# Nucleation on a mask: a three-level model

In selective epitaxy, silicon is to grow in the windows of a dielectric mask while the mask stays bare. The nucleation rate $J$ is the number of stable silicon clusters formed on the mask per unit area and time. This guide derives the statement that, when desorption removes nearly all the arriving atoms and one cluster size limits the rate,

$$J\propto F^{\,i+1}\exp\!\left[\frac{E_i+(i+1)E_a-E_d}{kT}\right].\tag{1}$$

Here $F$ is the flux of Si atoms into the adsorbed state, $i$ the critical cluster size, $E_a$ the desorption energy of an adatom, $E_d$ its diffusion barrier, $k$ Boltzmann's constant and $T$ the temperature. The binding energy $E_i$ is the energy needed to separate a cluster of $i$ atoms into $i$ adatoms that stay on the surface. It is positive for a bound cluster, and $E_1=0$.

At each **Predict**, work out an answer before reading on.

## 1. The model

> **Predict.** What is the smallest critical size for which all three energies appear in Eq. (1)?

For $i=1$ the binding energy vanishes, so the answer is $i=2$. The model therefore needs three levels: adatoms, dimers that can break, and trimers that cannot. Its premises are these.

1. The mask is a uniform array of equivalent sites, $N_0$ per unit area. The numbers of adatoms and dimers per site, $\theta_1$ and $\theta_2$, are much smaller than one.
2. Atoms arrive independently, at the rate $f=F/N_0$ per site, and each starts as an adatom.
3. An adatom desorbs at the rate $1/\tau$, where $\tau=\nu^{-1}e^{E_a/kT}$ and $\nu$ is a constant attempt frequency.
4. Adatoms hop, and clusters neither move nor desorb. Encounter rates are products of mean coverages: dimers form at the rate $w\theta_1^2$ per site and trimers at the rate $w\theta_1\theta_2$. The coefficient is $w=\sigma\nu e^{-E_d/kT}$, with a constant capture number $\sigma$.
5. In equilibrium the law of mass action gives $\theta_2=K\theta_1^2$, with $K=e^{E_2/kT}$. The statistical weight of the dimer is set to one.
6. A trimer is a stable nucleus. It is counted when it forms and takes no further part in the kinetics.

> **Predict.** Is the rate at which a dimer breaks a further free parameter?

It is fixed by detailed balance. In equilibrium, break-up must cancel the formation rate $w\theta_1^2$ when $\theta_2=K\theta_1^2$. Each dimer therefore breaks at the rate

$$\frac{w}{K}=\sigma\nu\,e^{-(E_d+E_2)/kT}.$$

The barrier to break-up is the binding energy plus the barrier for one hop.

Forming a dimer uses two adatoms, breaking it returns two, and forming a trimer uses one adatom and one dimer. The rate equations are

$$\frac{d\theta_1}{dt}=f-\frac{\theta_1}{\tau}-2w\theta_1^2+\frac{2w}{K}\theta_2-w\theta_1\theta_2,\tag{2}$$

$$\frac{d\theta_2}{dt}=w\theta_1^2-\frac{w}{K}\theta_2-w\theta_1\theta_2.\tag{3}$$

The nucleation rate per site is $j=w\theta_1\theta_2$, and the rate per unit area is $J=N_0j$. We solve for the steady state, in which both time derivatives vanish.

## 2. The fate of a dimer

> **Predict.** A dimer either breaks or captures a third atom. Does faster diffusion raise the probability of capture?

It does not at a given adatom coverage. Capture occurs at the rate $w\theta_1$ and break-up at the rate $w/K$, so the probability of capture is

$$u=\frac{w\theta_1}{w\theta_1+w/K}=\frac{K\theta_1}{1+K\theta_1}.\tag{4}$$

The coefficient $w$ cancels because both processes need a hop. Setting Eq. (3) to zero gives the dimer coverage and then the nucleation rate:

$$\theta_2=\frac{K\theta_1^2}{1+K\theta_1},\qquad j=\frac{wK\theta_1^3}{1+K\theta_1}=w\theta_1^2\,u.\tag{5}$$

The nucleation rate is the rate of dimer formation times the probability that a dimer goes on to become a trimer. The dimer coverage is $1-u$ times its equilibrium value $K\theta_1^2$, so $u$ also measures how far nucleation drains the dimers below equilibrium.

## 3. The adatom coverage in closed form

> **Predict.** In the steady state the arriving atoms are shared between desorption and nucleation. Write this balance without using $\theta_2$.

Each trimer removes three atoms. Adding twice Eq. (3) to Eq. (2) confirms the count:

$$f=\frac{\theta_1}{\tau}+3j.\tag{6}$$

Without nucleation the coverage would be $f\tau$. Use it to define three pure numbers:

$$x=\frac{\theta_1}{f\tau},\qquad q=Kf\tau,\qquad \varepsilon=3wf\tau^2.\tag{7}$$

By Eq. (6), $x$ is the fraction of the arriving atoms that desorb, and $1-x=3j/f$ is the fraction that end in trimers. The **desorption-limited regime** is defined by $1-x\ll1$. At the coverage $f\tau$, the number $q$ is the ratio of capture to break-up for a dimer, and $\varepsilon$ is three times the rate of dimer formation divided by the arrival rate.

Inserting Eq. (5) into Eq. (6) and dividing by $f$ gives

$$x+\frac{\varepsilon q\,x^3}{1+qx}=1.\tag{8}$$

The left side rises monotonically from zero at $x=0$ and exceeds one at $x=1$. There is thus a single positive solution, and it lies between 0 and 1.

With $y=1/x$, Eq. (8) becomes the cubic

$$y(y-1)(y+q)=\varepsilon q.$$

Put $S=\sqrt{1+q+q^2}$ and $y=(1-q+2S\cos\phi)/3$. The identity $4\cos^3\phi-3\cos\phi=\cos3\phi$ reduces the cubic to $\cos3\phi=C$, where

$$C=\frac{(1-q)(2+q)(1+2q)+27\varepsilon q}{2S^3}.$$

The positive root is the largest real root, so

$$x=\frac{3}{1-q+2S\cos\left(\tfrac13\arccos C\right)}.\tag{9}$$

For $C>1$, replace $\cos$ and $\arccos$ by $\cosh$ and $\operatorname{arcosh}$. Equations (5) and (9), with $\theta_1=xf\tau$, solve the model for any positive $q$ and $\varepsilon$.

## 4. Where the power law comes from

> **Predict.** Suppose that nearly every atom desorbs and nearly every dimer breaks. How many factors of $F$, $\tau$, $K$ and $w$ does the rate contain?

In this limit $\theta_1\to f\tau$ and $K\theta_1\to0$, so Eq. (5) gives $j\to wK(f\tau)^3$. There are three factors of $F$, three of $\tau$, one of $K$ and one of $w$. Call the corresponding rate per unit area $J_2$:

$$J_2=N_0wK(f\tau)^3=\sigma\nu N_0\left(\frac{F}{\nu N_0}\right)^{3}\exp\!\left[\frac{E_2+3E_a-E_d}{kT}\right].\tag{10}$$

This is Eq. (1) with $i=2$, together with its prefactor. Each of the three atoms of the nucleus contributes a factor $f\tau$, which supplies $F^3$ and $3E_a$. The equilibrium of the dimer supplies $E_2$. The diffusion barrier appears once, from the capture of the third atom, because $w$ cancels between the formation and the break-up of dimers.

The full solution differs from Eq. (10) by a single factor:

$$J=J_2\,\frac{x^3}{1+qx}.\tag{11}$$

> **Predict.** Keep $x$ close to one, but let $q$ be large. Which power of $F$ results?

The denominator of Eq. (11) now cancels one factor $Kf\tau$, and the rate tends to

$$J_1=\frac{J_2}{q}=\sigma\nu N_0\left(\frac{F}{\nu N_0}\right)^{2}\exp\!\left[\frac{2E_a-E_d}{kT}\right].\tag{12}$$

This is Eq. (1) with $i=1$ and $E_1=0$. Nearly every dimer now survives to capture a third atom, so forming the dimer is the step that limits the rate. The same three-level model contains two critical sizes, and $q$ selects between them.

### Bounds on the error

Define $\eta=\varepsilon q/(1+q)$. The function $x^3/(1+qx)$ increases with $x$, so Eq. (8) gives $1-x<\eta$. The condition $\eta\ll1$ therefore guarantees the desorption-limited regime.

For $\eta<1$ we also have $x^3>(1-\eta)^3>1-3\eta$ and $1+qx<1+q$. Used in Eq. (11), these inequalities give

$$\frac{1-3\eta}{1+q}<\frac{J}{J_2}<\frac{1}{1+q}.\tag{13}$$

Thus $J/J_2\to1$ when $q\to0$ and $\eta\to0$. Multiplying Eq. (13) by $q$ shows that $J/J_1\to1$ when $q\to\infty$ and $\eta\to0$. The upper bound also shows that $J$ lies below both $J_1$ and $J_2$.

## 5. Slopes between the limits

Define the flux order $\alpha$ and the apparent energy $E_{\rm app}$ by

$$\alpha=\left(\frac{\partial\ln J}{\partial\ln F}\right)_T,\qquad E_{\rm app}=\left(\frac{\partial\ln J}{\partial\beta}\right)_F,\qquad\beta=\frac1{kT}.$$

With this sign convention, a positive $E_{\rm app}$ means that heating at fixed flux lowers the nucleation rate. Equation (1) corresponds to $\alpha=i+1$ and $E_{\rm app}=E_i+(i+1)E_a-E_d$.

> **Predict.** Must the flux order of the three-level model be a whole number?

It need not be. With $g=3-u$, the logarithmic differentials of Eqs. (5) and (6) are

$$d\ln j=g\,d\ln\theta_1+\left[(1-u)E_2-E_d\right]d\beta,$$

$$d\ln f=x\left(d\ln\theta_1-E_a\,d\beta\right)+(1-x)\,d\ln j.$$

Eliminating $d\ln\theta_1$ gives

$$\alpha=\frac{g}{x+g(1-x)},\qquad E_{\rm app}=\frac{x\left[gE_a+(1-u)E_2-E_d\right]}{x+g(1-x)}.\tag{14}$$

In the desorption-limited regime, $x\to1$, these become

$$\alpha=3-u,\qquad E_{\rm app}=(1-u)(E_2+3E_a-E_d)+u\,(2E_a-E_d).$$

Both slopes are averages of their values for $i=2$ and $i=1$. The weights are the probabilities that a dimer breaks and that it grows.

> **Predict.** What remains of Eq. (1) if $\varepsilon$ grows without limit at fixed $q$?

The cubic then gives $y\to\infty$, so $x\to0$. Equation (6) gives $J\to F/3$, and Eq. (14) gives $\alpha\to1$ and $E_{\rm app}\to0$. Every arriving atom ends in a trimer, and all three energies drop out. The exponents of Eq. (1) therefore depend on the premise that desorption sets the adatom coverage.

## 6. Numbers: disilane over a nitride mask

Take a Si₃N₄ mask at 600 °C (873.15 K) under a Si₂H₆ partial pressure of 0.1 Pa. Treat the gas as ideal and at the temperature of the mask, with a molecular mass $M$ of 62.22 amu. The Hertz–Knudsen formula gives the rate at which molecules strike unit area. Let a fraction $s$ of them react, each supplying two adatoms that count as independent arrivals. Then

$$F=\frac{2sp}{\sqrt{2\pi MkT}},\tag{15}$$

where $p$ is the partial pressure.

The following surface parameters are all assumed. The results belong to this model mask and are not measured properties of silicon nitride.

| Assumed parameter | Value |
|---|---|
| Reaction probability $s$ | 0.001 |
| Site density $N_0$ | 10¹⁵ cm⁻² |
| Attempt frequency $\nu$ | 10¹³ s⁻¹ |
| Capture number $\sigma$ | 2 |
| Desorption energy $E_a$ | 0.9 eV |
| Diffusion barrier $E_d$ | 0.5 eV |
| Dimer binding energy $E_2$ | 1.2 eV |

With $kT$ = 0.0752 eV, these inputs give:

| Quantity | Value |
|---|---|
| Flux $F$ | 2.26 × 10¹⁴ cm⁻² s⁻¹ |
| Arrival rate per site $f$ | 0.226 s⁻¹ |
| Residence time $\tau$ | 1.57 × 10⁻⁸ s |
| Capture coefficient $w$ | 2.60 × 10¹⁰ s⁻¹ |
| Equilibrium constant $K$ | 8.44 × 10⁶ |
| Coverage $f\tau$ | 3.54 × 10⁻⁹ |
| $q$ | 0.0299 |
| $\varepsilon$ | 4.32 × 10⁻⁶ |

> **Predict.** Use $q$ and $\varepsilon$ to decide which critical size applies, and estimate the error of its power law.

Both numbers are much smaller than one, and $\eta$ = 1.25 × 10⁻⁷. The mask is in the desorption-limited regime with $i=2$. By Eq. (13), the rate falls short of $J_2$ by a fraction close to $q/(1+q)$.

Equation (9) gives $1-x$ = 1.25 × 10⁻⁷ for the fraction of arriving atoms that end in trimers. Equation (4) gives $u$ = 0.0290 for the fraction of dimers that grow. The two rates are:

- from the power law, Eq. (10): $J_2$ = 9.74 × 10⁶ cm⁻² s⁻¹;
- from the full solution, Eq. (11): $J$ = 9.46 × 10⁶ cm⁻² s⁻¹.

The full rate is 2.9 % below the power law. Its flux order is 2.97, compared with 3. Its apparent energy is 3.34 eV, compared with $E_2+3E_a-E_d$ = 3.40 eV.

### Changing the temperature

> **Predict.** Cool the mask while holding $F$ fixed. The adatoms hop more slowly. Does nucleation slow down, and does the critical size change?

Nucleation speeds up. Both $2E_a-E_d$ = 1.30 eV and $E_2+3E_a-E_d$ are positive, so the longer residence time outweighs the slower hopping. Cooling also raises

$$q=\frac{f}{\nu}\,e^{(E_a+E_2)/kT}.$$

The two power laws cross at $q=1$, which fixes the temperature

$$T_\times=\frac{E_a+E_2}{k\ln(\nu/f)}.\tag{16}$$

For the model mask this is 502 °C. The table follows from Eqs. (9), (11) and (14), with the same $F$ in every row.

| $T$ (°C) | $q$ | $J$ (cm⁻² s⁻¹) | $J/J_1$ | $J/J_2$ | $\alpha$ | $E_{\rm app}$ (eV) |
|---|---|---|---|---|---|---|
| 400 | 119 | 5.47 × 10¹⁰ | 0.990 | 0.00830 | 2.01 | 1.32 |
| 500 | 1.10 | 1.60 × 10⁹ | 0.525 | 0.475 | 2.48 | 2.30 |
| 600 | 0.0299 | 9.46 × 10⁶ | 0.0290 | 0.971 | 2.97 | 3.34 |
| 700 | 0.00170 | 9.36 × 10⁴ | 0.00169 | 0.998 | 3.00 | 3.40 |

In every row, less than one arriving atom in a thousand ends in a trimer, so all four are desorption-limited. The coldest row follows the law for $i=1$, falling short of it by 0.98 %, and the hottest follows the law for $i=2$, falling short by 0.17 %. In the second row, near $T_\times$, each power law is about twice the full rate.

The full rate bends from one power law to the other near $T_\times$ = 776 K, where $J_1$ and $J_2$ cross. The figure shows all three rates against absolute temperature for the model mask, with $F$ held at 2.26 × 10¹⁴ cm⁻² s⁻¹. The full rate stays below both laws and approaches whichever is lower, $J_1$ on the cold side and the steeper $J_2$ on the hot side.

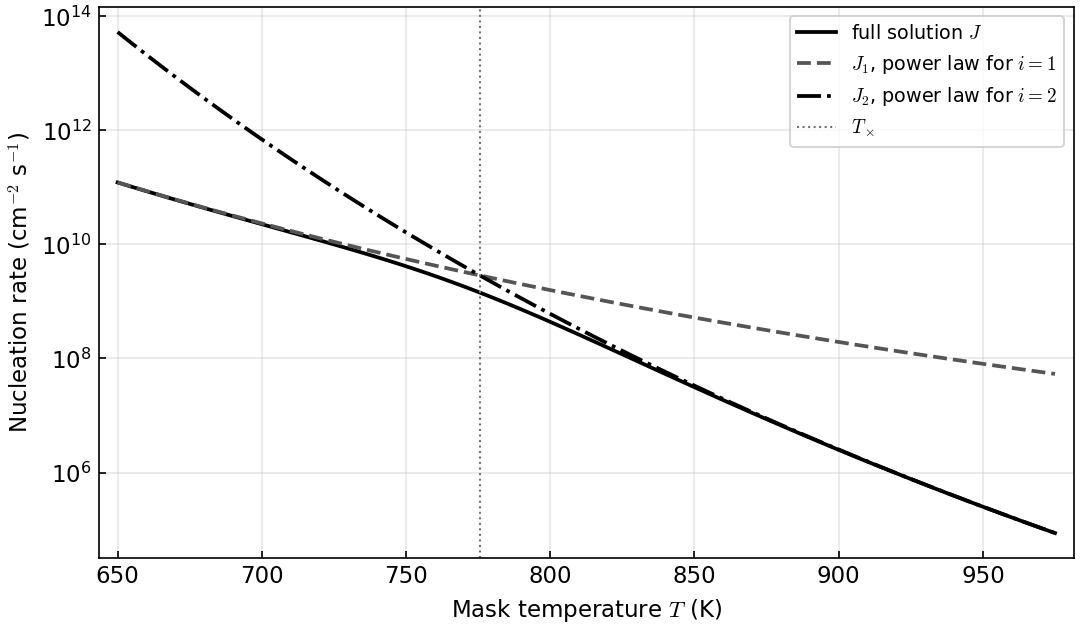

## 7. Comparison with the general statement

Extend the ladder so that clusters of up to $m$ atoms can break and clusters of $m+1$ atoms are stable. Keep the other premises, including the same $w$ for every size, and let clusters grow and shrink by one atom at a time. Mass action gives the equilibrium coverages $\theta_n^{\rm eq}=\theta_1^n e^{E_n/kT}$. By detailed balance, the net current from size $n$ to size $n+1$ is

$$j_n=w\theta_1\theta_n-w\,e^{-(E_{n+1}-E_n)/kT}\theta_{n+1}.$$

For $n=m$ the second term is absent.

> **Predict.** Equation (5) can be written as $1/j=1/(w\theta_1^2)+1/(wK\theta_1^3)$. What is the corresponding formula for the longer ladder?

It is a sum with one term for each step. To show this, define

$$z_n=\frac{\theta_n}{\theta_n^{\rm eq}},\qquad r_n=w\theta_1\theta_n^{\rm eq}=w\,\theta_1^{\,n+1}e^{E_n/kT}.$$

The current becomes $j_n=r_n(z_n-z_{n+1})$, with $z_1=1$ and with $z_{m+1}=0$ standing for the absent term. In the steady state every $j_n$ equals $j$. Dividing by $r_n$ and summing over $n$ cancels the intermediate $z_n$ and leaves

$$\frac1j=\sum_{n=1}^{m}\frac1{r_n}.\tag{17}$$

The **critical size** $i$ is the size with the smallest $r_n$, which is the size with the smallest equilibrium coverage. Its term is the largest in the sum. Collect the others in

$$\rho=\sum_{n\ne i}\frac{r_i}{r_n},$$

so that $j=r_i/(1+\rho)$. Each nucleus now removes $m+1$ atoms, and the atom balance reads $f=\theta_1/\tau+(m+1)j$. Writing $\theta_1=xf\tau$ as before gives

$$J=\sigma\nu N_0\left(\frac{F}{\nu N_0}\right)^{i+1}\exp\!\left[\frac{E_i+(i+1)E_a-E_d}{kT}\right]\frac{x^{\,i+1}}{1+\rho}.\tag{18}$$

Equation (1) follows for a dilute, steady population on a uniform mask, with the constant capture number and attempt frequency of Section 1, when two further conditions hold:

- desorption sets the adatom coverage, so that $(i+1)(1-x)\ll1$;
- one size limits the current, so that $\rho\ll1$.

The three-level model is the case $m=2$. For $i=2$ it has $\rho=qx$, and for $i=1$ it has $\rho=1/(qx)$. Either choice turns Eq. (18) into Eq. (11). The small model thus contains both corrections to the general power law: the depletion of adatoms, through $x$, and the competition between steps, through $\rho$.

## 8. What this means for selectivity

Return to the model mask at 600 °C, and take the steady rate to hold throughout a deposition of duration $t$ = 100 s. The mask then collects $Jt$ = 9.46 × 10⁸ nuclei per cm².

Premise 6 leaves out the capture of adatoms by these nuclei. If each captured with the coefficient $w$, the loss per site at the end of the deposition would be $w\theta_1jt$. Its ratio to the desorption rate $\theta_1/\tau$ is $w\tau jt$ = 3.9 × 10⁻⁴, which is much smaller than one.

> **Predict.** Assume that the growth rate in the silicon windows is proportional to $F$. Halve the disilane pressure and grow a film of the same thickness. By what factor does the number of nuclei on the mask fall?

By Eq. (15) the flux halves, so the deposition takes twice as long. By Eq. (1) the rate falls by $2^{i+1}$, and the number of nuclei therefore falls by $2^i$, which is 4 for $i=2$. In the full solution the rate falls by a factor of 7.88 and the number of nuclei by a factor of 3.94. The shortfall from 4 arises because halving the flux also halves $q$, which brings the rate closer to its upper bound $J_2$.

Under the premises of Eq. (1), at fixed temperature and critical size, and with the growth rate in the windows proportional to $F$, the density of nuclei at a given film thickness scales as $F^{\,i}$. The thickness that can be grown before a given density of nuclei is reached scales as $F^{-i}$.